# The Kane–Mele gap, its closing line and the spin Chern number

## The model and the claim

**Student:** A honeycomb sheet with spin–orbit coupling has three competing terms. I don't see why one formula should cover them all.

**Lecturer:** Write the Hamiltonian first:

$$H=t\sum_{\langle ij\rangle}c_i^\dagger c_j+i\lambda_{SO}\sum_{\langle\langle ij\rangle\rangle}\nu_{ij}c_i^\dagger s_zc_j+i\lambda_R\sum_{\langle ij\rangle}c_i^\dagger(\mathbf s\times\hat{\mathbf d}_{ij})_zc_j+\lambda_v\sum_i\xi_ic_i^\dagger c_i .$$

Here $\xi_i=+1$ on sublattice A and $-1$ on B. The unit vector $\hat{\mathbf d}_{ij}$ points from $i$ to $j$. The sign $\nu_{ij}$ is $+1$ if the two-bond path from $j$ to $i$ turns right and $-1$ if it turns left. Take $t,\lambda_{SO}>0$ and $\lambda_v,\lambda_R\ge0$. Conjugation by $s_z$ reverses $\lambda_R$, and inversion reverses both $\lambda_v$ and $\lambda_R$, so negative values enter the gap through $|\lambda_v|$ and $\lambda_R^2$.

The claim has two parts. For two filled bands out of four and $\lambda_R<2\sqrt3\,\lambda_{SO}$,

$$G=\left|6\sqrt3\,\lambda_{SO}-\lambda_v-\sqrt{\lambda_v^2+9\lambda_R^2}\right| .$$

For $\lambda_R=0$ and $|\lambda_v|<3\sqrt3\,\lambda_{SO}$, spin up has Chern number $+1$, spin down has $-1$, and the spin Hall conductance is $e/(2\pi)$.

**Student:** Where do the factors $3\sqrt3$ and 3 come from?

**Lecturer:** From the zone corners. With bond length $b$, the vectors from A to B are $\boldsymbol\delta_1=b(0,1)$ and $\boldsymbol\delta_{2,3}=b(\pm\sqrt3/2,-1/2)$. Give the A and B atoms joined by $\boldsymbol\delta_1$ the same Bloch phase. The A–B hopping is then $tf$, with

$$f=1+2e^{-3ik_yb/2}\cos(\sqrt3k_xb/2),$$

and the intrinsic term is $\lambda_{SO}\,g\,\sigma_zs_z$, with

$$g=-2\sin(\sqrt3k_xb)+4\sin(\sqrt3k_xb/2)\cos(3k_yb/2).$$

At $K=(4\pi/(3\sqrt3b),0)$ one finds $f=0$ and $g=3\sqrt3$. Since $g$ is odd, $g(K')=-3\sqrt3$ at $K'=-K$.

For the Rashba term, the phases at $K$ are $1,e^{2\pi i/3},e^{-2\pi i/3}$. Weighted with them, the unit bond vectors sum to $(3i/2,\,3/2)$. The A–B block is therefore

$$i\lambda_R\tfrac32(s_x-is_y)=3i\lambda_R\,|{\downarrow}\rangle\langle{\uparrow}| .$$

It links B↑ to A↓ and leaves A↑ and B↓ alone.

**Student:** And a little away from $K$?

**Lecturer:** Keep the hopping to first order in $\mathbf q=\mathbf k-K$ and the other terms at their corner values. The hopping becomes $\tfrac32tb(-q_x+iq_y)$, with modulus $p=\tfrac32tb|\mathbf q|$. Abbreviate

$$\Delta=3\sqrt3\,\lambda_{SO},\quad m=\lambda_v,\quad r=3\lambda_R,\quad S=\sqrt{m^2+r^2}.$$

In the order A↑, B↑, A↓, B↓ the Hamiltonian is an open chain. The phases of its three links can be absorbed in the basis states, which leaves

$$H(p)=\begin{pmatrix}\Delta+m&p&0&0\\p&-\Delta-m&r&0\\0&r&m-\Delta&p\\0&0&p&\Delta-m\end{pmatrix}.$$

Time reversal gives the same energies at $K'$. The condition $\lambda_R<2\sqrt3\,\lambda_{SO}$ reads $r<2\Delta$.

## First derivation: secular equation and winding

**Student:** At $p=0$ I can diagonalise this by eye. A↑ and B↓ are isolated and the middle pair is a two-level problem.

**Lecturer:** The levels are $\Delta+m$, $\Delta-m$ and $-\Delta\pm S$. Two of them deserve names:

$$\varepsilon_1=\Delta-m,\qquad \varepsilon_2=S-\Delta .$$

The level $-\Delta-S$ lies below $\varepsilon_1$, and below $\varepsilon_2$ or level with it, because $\varepsilon_1+\Delta+S=2\Delta+S-m>0$ and $\varepsilon_2+\Delta+S=2S\ge0$. The level $\Delta+m$ lies above both or touches $\varepsilon_1$, because $S\le m+r<m+2\Delta$. So $\varepsilon_1$ and $\varepsilon_2$ are the two middle levels, and their distance is $|2\Delta-m-S|=G$.

**Student:** That is a splitting at one momentum. A band could dip into the window at some other $p$, and then your $G$ is too large.

**Lecturer:** Then test every energy in the window. Expanding the determinant of the chain gives

$$\det(E-H)=p^4+2(\Delta^2+m^2-E^2)\,p^2+F_0(E),$$

$$F_0=(E-\Delta-m)(E-\Delta+m)(E+\Delta-S)(E+\Delta+S).$$

Take $E$ strictly between $\varepsilon_1$ and $\varepsilon_2$. Two corner levels lie below $E$ and two above, so $F_0>0$.

**Student:** The middle coefficient could still be negative.

**Lecturer:** On an interval, $E^2$ is bounded by its larger end value. At the ends,

$$\varepsilon_1^2=\Delta^2+m^2-2\Delta m,\qquad \varepsilon_2^2=\Delta^2+m^2+r^2-2\Delta S .$$

Since $r\le S$ and $r<2\Delta$, we have $r^2\le2\Delta S$. Both end values are at most $\Delta^2+m^2$, so the coefficient of $p^2$ is non-negative. The determinant is positive for every $p\ge0$, and no band enters the window. Its edges are reached at $p=0$, so $G$ is the gap.

**Student:** And the gap closes when $m+S=2\Delta$?

**Lecturer:** Yes. Isolate the root $S=2\Delta-m$ and square it. The terms $m^2$ cancel, $r^2=4\Delta^2-4\Delta m$ remains, and hence

$$\lambda_v^{c}=3\sqrt3\,\lambda_{SO}-\frac{\sqrt3}{4}\frac{\lambda_R^2}{\lambda_{SO}} .$$

**Student:** A closing gap doesn't tell me which side is topological.

**Lecturer:** For that, set $\lambda_R=0$ and use the full lattice functions. Spin $s=\pm1$ is then conserved, and each spin has a two-band Hamiltonian $\mathbf h\cdot\boldsymbol\sigma$ with

$$\mathbf h=(t\,\mathrm{Re}f,\,-t\,\mathrm{Im}f,\,M_s),\qquad M_s=m+s\lambda_{SO}\,g .$$

With the Berry connection $i\langle u|\nabla u\rangle$, the lower band has curvature $\Omega=\tfrac12\hat{\mathbf h}\cdot(\partial_x\hat{\mathbf h}\times\partial_y\hat{\mathbf h})$. Its Chern number is

$$C_s=\frac1{2\pi}\int\Omega\,d^2k=\frac1{4\pi}\int\hat{\mathbf h}\cdot(\partial_x\hat{\mathbf h}\times\partial_y\hat{\mathbf h})\,d^2k .$$

This integral is the degree of the map from the Brillouin torus to the unit sphere.

**Student:** I would have added half an integer from each Dirac cone. Why is the total an integer?

**Lecturer:** A degree can be counted at one point of the sphere. It equals the number of momenta mapped to the north pole, each weighted by the orientation of the map there. The north pole requires $f=0$ and $M_s>0$. Three unit phases sum to zero when they are $2\pi/3$ apart, which can happen in two orders, and these are $K$ and $K'$.

Near $K$, $(h_x,h_y)=\tfrac32tb(-q_x,-q_y)$, with orientation $+1$. Near $K'$, $(h_x,h_y)=\tfrac32tb(q_x,-q_y)$, with orientation $-1$. With the step function $\theta$,

$$C_s=\theta(m+s\Delta)-\theta(m-s\Delta).$$

For $|m|<\Delta$ this gives $C_\uparrow=1$ and $C_\downarrow=-1$. For $|m|>\Delta$ both vanish.

**Student:** How does $C_s$ become a spin Hall conductance?

**Lecturer:** Electrons have charge $-e$, so $\hbar\dot{\mathbf k}=-e\mathbf E$. The anomalous velocity $-\dot{\mathbf k}\times\Omega\hat{\mathbf z}$ in a field $E_y$ is $(e/\hbar)E_y\Omega$ along $x$. Summed over the filled band, with $d^2k/(2\pi)^2$ states per area, it gives the number current $j_s=(e/h)C_sE_y$. Each electron carries spin $s\hbar/2$, so

$$J^{\rm spin}_x=\frac\hbar2(j_\uparrow-j_\downarrow)=\frac\hbar2\,\frac eh\,(C_\uparrow-C_\downarrow)E_y=\frac{e}{2\pi}E_y .$$

**Student:** With $\lambda_R\neq0$ spin is no longer conserved, so these two integers lose their definition.

**Lecturer:** This definition uses conserved $s_z$, so the values $\pm1$ and the conductance $e/(2\pi)$ are stated at $\lambda_R=0$. The phase itself extends further. If $m+S<2\Delta$, lowering $\lambda_R$ to zero lowers $S$ and keeps the gap open. Time reversal holds along the path, so the $Z_2$ invariant stays at its value at $\lambda_R=0$, which is $C_\uparrow$ modulo 2, namely 1.

If $m+S>2\Delta$, first raise $m$ beyond $\Delta$ and then lower $\lambda_R$ to zero. The gap stays open again, and the end point has $C_\uparrow=0$. Thus $\lambda_v^c$ separates the two phases.

## Second derivation: trial planes and Landau levels

**Student:** Your proof of the gap hangs on one determinant. If its expansion is wrong, that proof falls.

**Lecturer:** Then drop the determinant and use the Courant–Fischer theorem. Order the levels at given $p$ as $E_1\le E_2\le E_3\le E_4$. If $\langle H\rangle\ge E$ for every unit vector of some two-dimensional space, then $E_3\ge E$. If $\langle H\rangle\le E$ throughout such a space, then $E_2\le E$.

**Student:** Which spaces do you try?

**Lecturer:** Start with B↓, whose mean energy is $\varepsilon_1=\Delta-m$. It has no matrix element with A↑ or B↑. Those two states form a block with energies $\pm\sqrt{(\Delta+m)^2+p^2}$.

- B↓ and the upper state of the block span a space where $\langle H\rangle\ge\varepsilon_1$, because $\Delta+m\ge\Delta-m$. Hence $E_3\ge\varepsilon_1$.
- B↓ and the lower state span a space where $\langle H\rangle\le\varepsilon_1$, because $-\Delta-m\le\Delta-m$. Hence $E_2\le\varepsilon_1$.

**Student:** So $\varepsilon_1$ separates the filled from the empty bands at every momentum. That is half of it.

**Lecturer:** The other half starts from the Rashba pair. For $S>0$ define $\vartheta$ by $m=-S\cos2\vartheta$ and $r=S\sin2\vartheta$, and take

$$u=(0,\cos\vartheta,\sin\vartheta,0),\quad w=(\sin\vartheta,0,0,-\cos\vartheta),\quad u'=(0,\sin\vartheta,-\cos\vartheta,0).$$

In the space of $u,w,u'$ the Hamiltonian is

$$\begin{pmatrix}S-\Delta&0&0\\0&\Delta+m^2/S&p\\0&p&-\Delta-S\end{pmatrix}.$$

The state $u$ is decoupled from the other two and has mean energy $\varepsilon_2$. The lower eigenvalue of the remaining block is at most $-\Delta-S$, which is no higher than $\varepsilon_2$. Pairing $u$ with that lower state gives $E_2\le\varepsilon_2$.

**Student:** And the upper one?

**Lecturer:** The upper eigenvalue is at least $\Delta+m^2/S$. This is no lower than $\varepsilon_2=S-\Delta$ if $2\Delta\ge S-m^2/S=r^2/S$. The inequality follows from $r\le S$ and $r<2\Delta$. Pairing $u$ with the upper state gives $E_3\ge\varepsilon_2$. Altogether, for every $p$,

$$E_2\le\min(\varepsilon_1,\varepsilon_2),\qquad E_3\ge\max(\varepsilon_1,\varepsilon_2).$$

At $p=0$, B↓ and $u$ are eigenstates with energies $\varepsilon_1$ and $\varepsilon_2$, so one of them lies at each bound. The gap is $|\varepsilon_1-\varepsilon_2|=G$, with the same closing line $m+S=2\Delta$. If $S=0$, then $m=r=0$ and the energies are $\pm\sqrt{\Delta^2+p^2}$, each twice, with gap $2\Delta=G$.

**Student:** You still need the Chern numbers, and I expect another curvature integral.

**Lecturer:** Count electrons in a weak magnetic field instead. Set $\lambda_R=0$, take $B>0$ along $z$, and let the field act on the orbital motion through $\boldsymbol\pi=\mathbf p+e\mathbf A$. Then $[\pi_x,\pi_y]=-i\hbar eB$. With $v=3tb/(2\hbar)$, the operator taking B amplitudes to A amplitudes is $-v(\pi_x-i\pi_y)$ at $K$ and $v(\pi_x+i\pi_y)$ at $K'$.

In the gauge $\mathbf A=(0,Bx)$ the equation $(\pi_x-i\pi_y)\phi=0$ reads

$$\hbar\phi'=-(\hbar k+eBx)\phi .$$

Its solution is a normalisable Gaussian. For $\pi_x+i\pi_y$ the sign on the right is reversed and the solution grows. Each valley therefore has one unpaired Landau level:

- at $K$ it sits on B, with energy $-M_s(K)=-(m+s\Delta)$;
- at $K'$ it sits on A, with energy $+M_s(K')=m-s\Delta$.

The other levels are $\pm\sqrt{M_s^2+2n\hbar eBv^2}$ with $n\ge1$, and they don't cross zero.

**Student:** Counting needs a reference. How many electrons are there to begin with?

**Lecturer:** Let $m$ exceed the norm of all hopping terms. The number of states below zero energy then equals the number of B sites, at any $B$. Now lower $m$. For $m>\Delta$ the zero-field gap is open, because $\mathbf h=0$ would need $f=0$ and $M_s=0$ together. In a weak enough field the gap persists and the count stays fixed.

At $m=\Delta$ one unpaired level crosses zero for each spin. For spin up it is the level $m-\Delta$ at $K'$, which moves down and fills. For spin down it is the level $\Delta-m$ at $K$, which moves up and empties. A Landau level holds $eB/h$ states per area, so for $0\le m<\Delta$

$$n_s=n_0+s\,\frac{eB}{h}.$$

**Student:** That is a density. Conductance is about current.

**Lecturer:** Raise $B$ slowly with the Fermi level in the gap. Around a circle of radius $\rho$, Faraday's law gives $E_\varphi=-\rho\dot B/2$. The added electrons must cross the circle, so

$$-2\pi\rho\,j_\rho=\pi\rho^2s\,\frac eh\dot B,\qquad j_\rho=s\,\frac eh\,E_\varphi .$$

The radial and azimuthal directions are oriented like $x$ and $y$. Comparison with the Thouless–Kohmoto–Nightingale–den Nijs relation $j_s=(e/h)C_sE_y$ gives $C_s=s$. The spin current is $(\hbar/2)(2e/h)E_y=(e/2\pi)E_y$. Inversion carries the result to $-\Delta<m<0$.

## Numbers for a model sheet

**Student:** Put in energies for a graphene lattice with an intrinsic gap of a few tens of micro-electronvolts.

**Lecturer:** Take a model sheet with assumed $\lambda_{SO}$ = 4.0 μeV. With the other two couplings absent, the gap is 41.6 μeV. Add an assumed $\lambda_R$ = 3.0 μeV and two assumed staggered potentials:

| $\lambda_v$ (μeV) | gap $G$ (μeV) | $G/k_B$ (K) | phase |
|---|---|---|---|
| 5.0 | 26.3 | 0.305 | topological |
| 25 | 10.0 | 0.116 | trivial |

The closing line for this $\lambda_R$ lies at $\lambda_v^c$ = 19.8 μeV, between the two rows.

The zero of the gap moves to smaller $\lambda_v$ as $\lambda_R$ grows. The curves show $G$ against $\lambda_v$ at fixed $\lambda_{SO}$ = 4.0 μeV, for $\lambda_R$ = 0, 3.0 and 8.0 μeV. On each curve the sheet is topological to the left of the zero and trivial to the right.

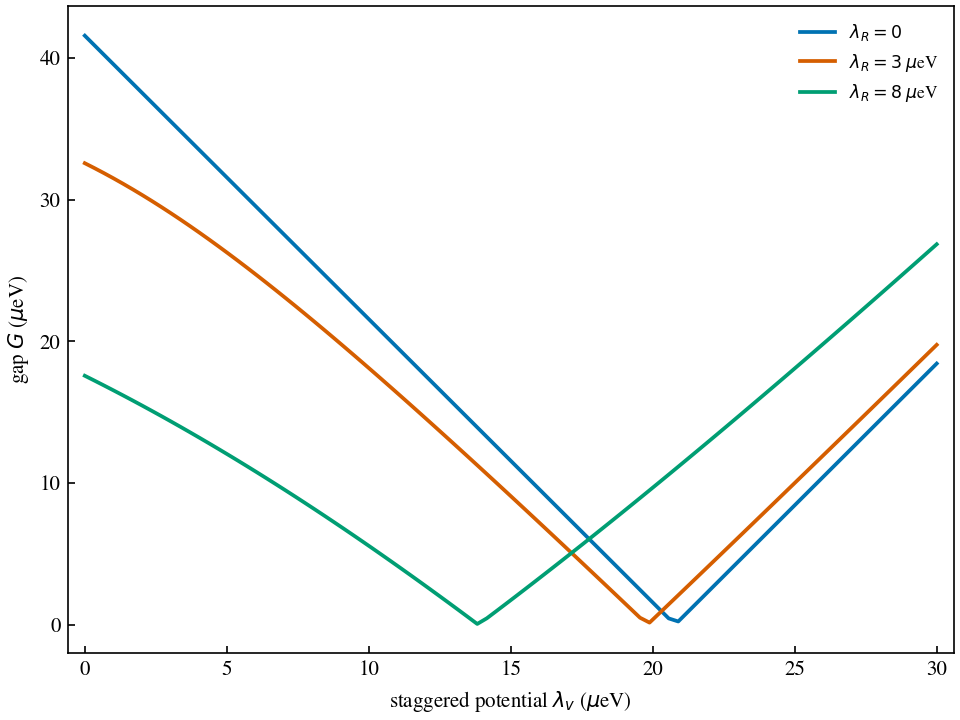

## What each route assumes

**Student:** What do the two routes share?

**Lecturer:** Both use independent electrons, two filled bands out of four, $r<2\Delta$, and the chain $H(p)$. That chain keeps the hopping to first order around the corners and the other couplings at their corner values. Both also take $t$ large enough that states far from the corners lie outside the window. For the Chern numbers both set $\lambda_R=0$.

**Student:** And where do they part?

**Lecturer:** The first route assumes that the secular polynomial locates every band energy. Its topological part uses the periodic lattice functions $f$ and $g$, the degree theorem, and the anomalous velocity of a filled band in a uniform electric field.

The second route assumes the Courant–Fischer theorem for the gap. Its topological part uses a weak magnetic field with orbital coupling alone, a Fermi level that stays in the gap while $B$ changes slowly, Faraday's law and conservation of each spin's electron number. The quantised Hall relation then turns the counted integer $s$ into a Chern number.